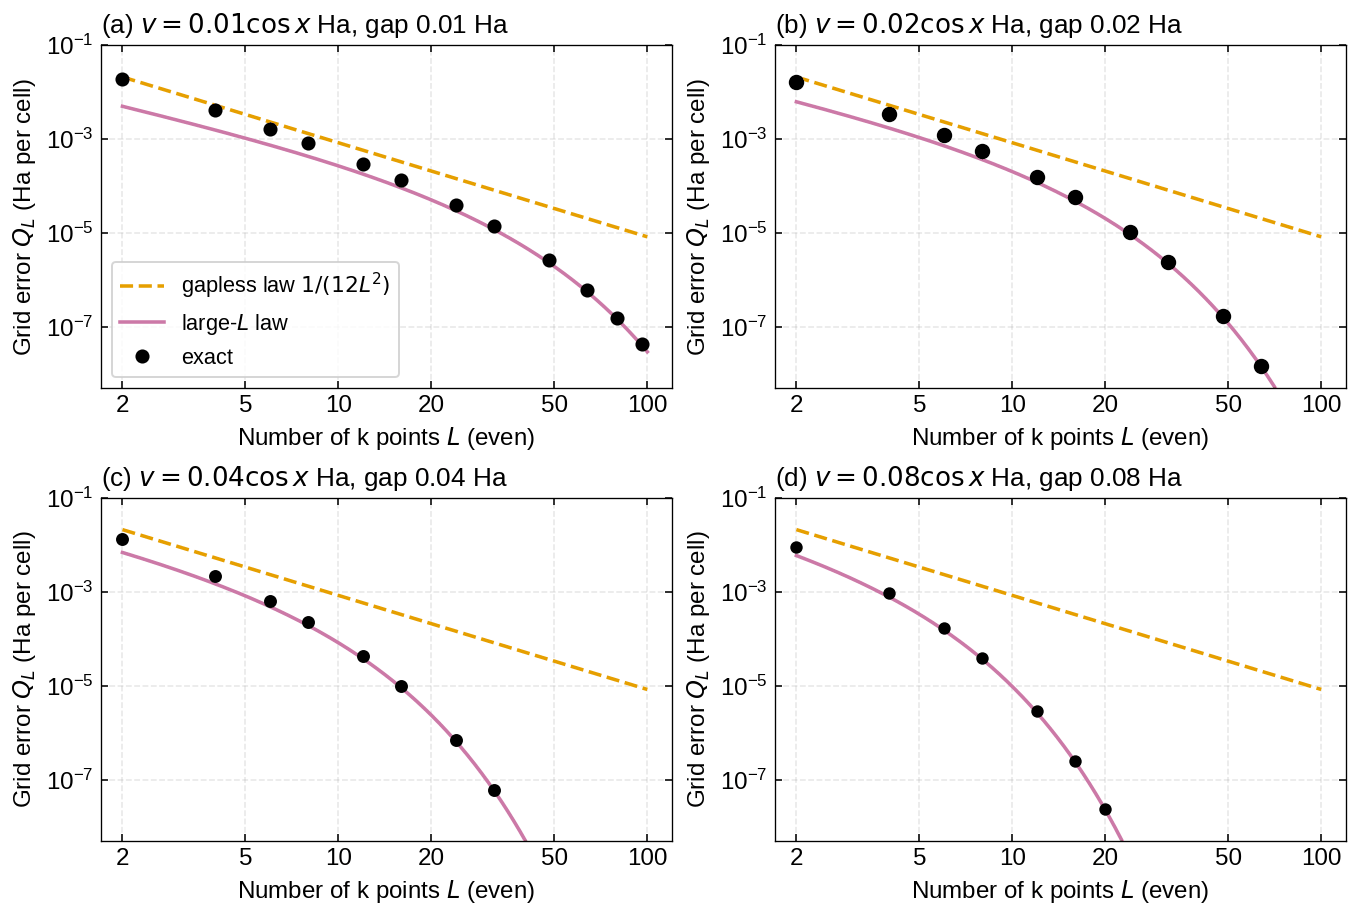

**Prediction: double the electron's mass in panel (c), leave its potential alone, and the gap will stay at 0.04 Ha while the number of k points needed for a tight energy target falls to little more than half.**

The system is a model chain with a repeat length of $2\pi$ bohr and one spinless electron per cell, which fills the lowest band. The potential $v$ is fixed and does not respond to the electrons. The energy per cell is an average over crystal momentum $k$, and the black dots show the error $Q_L$ made when $L$ evenly spaced values of $k$ replace the full average.

Compare the dots of panels (c) and (d) at $L=16$. Between these panels only the strength of the potential doubles, yet the error drops by more than a factor of ten. Panel (d) also contains the answer for the heavy electron. With mass $m$ in units of the ordinary electron mass, and momentum $p$, the energy operator is $p^2/2m+v$. For $m=2$ and the potential of panel (c),

$$
\frac{p^2}{4}+0.04\cos x=\frac12\left[\frac{p^2}{2}+0.08\cos x\right].
$$

The bracket is the problem solved in panel (d). Every energy of the heavy electron is therefore half an energy of that panel, at every $k$. Its gap is half of 0.08 Ha, the same as in panel (c), and its grid error is half of what panel (d) shows.

**What the new panel should look like.** Take panel (d) and slide all its contents down by a factor of 2. On these axes that is 0.3 of a decade, or about one seventh of the distance between neighbouring horizontal grid lines. The dashed line for a gapless chain moves too, to $1/(24L^2)$, so the dots peel away from it exactly as they do in (d), and sooner than in (c).

**Why the same gap works better.** Without a potential, the lowest band has a kink at the edge of the $k$ range, where two free-electron branches cross. Sampling across that kink gives the slow $1/L^2$ error. A gap $\Delta$ rounds the crossing over a width in $k$ of roughly $\Delta$ divided by the slope of the branches. That slope is proportional to $1/m$. Doubling the mass halves it, so the same gap smooths a region twice as wide, which a coarser grid can resolve. For a weak potential and this repeat length, the error eventually falls as $e^{-2\pi m\Delta L}$, apart from a power of $L$, with $\Delta$ in Ha. The product of mass and gap sets the rate.

**Estimate a number that isn't plotted.** How many k points does the heavy electron need for an error of $10^{-7}$ Ha per cell?

1. For the ordinary electron, follow the dots in panel (c) down to $10^{-7}$. They get there at $L\approx30$.
2. For the heavy electron, go to panel (d) and look for $2\times10^{-7}$, because the error there still has to be halved. Read $L$ at that height, then round up to an even number.

The same reading works for a lighter particle. With $m=\tfrac12$ in the potential of panel (c), the operator is twice that of panel (b), so the gap is again 0.04 Ha and the errors are twice those drawn in (b). Double the dot at $L=32$ there and set it against the dot at $L=32$ in (c): with equal gaps and equal grids, the lighter particle's error should be larger by nearly two orders of magnitude.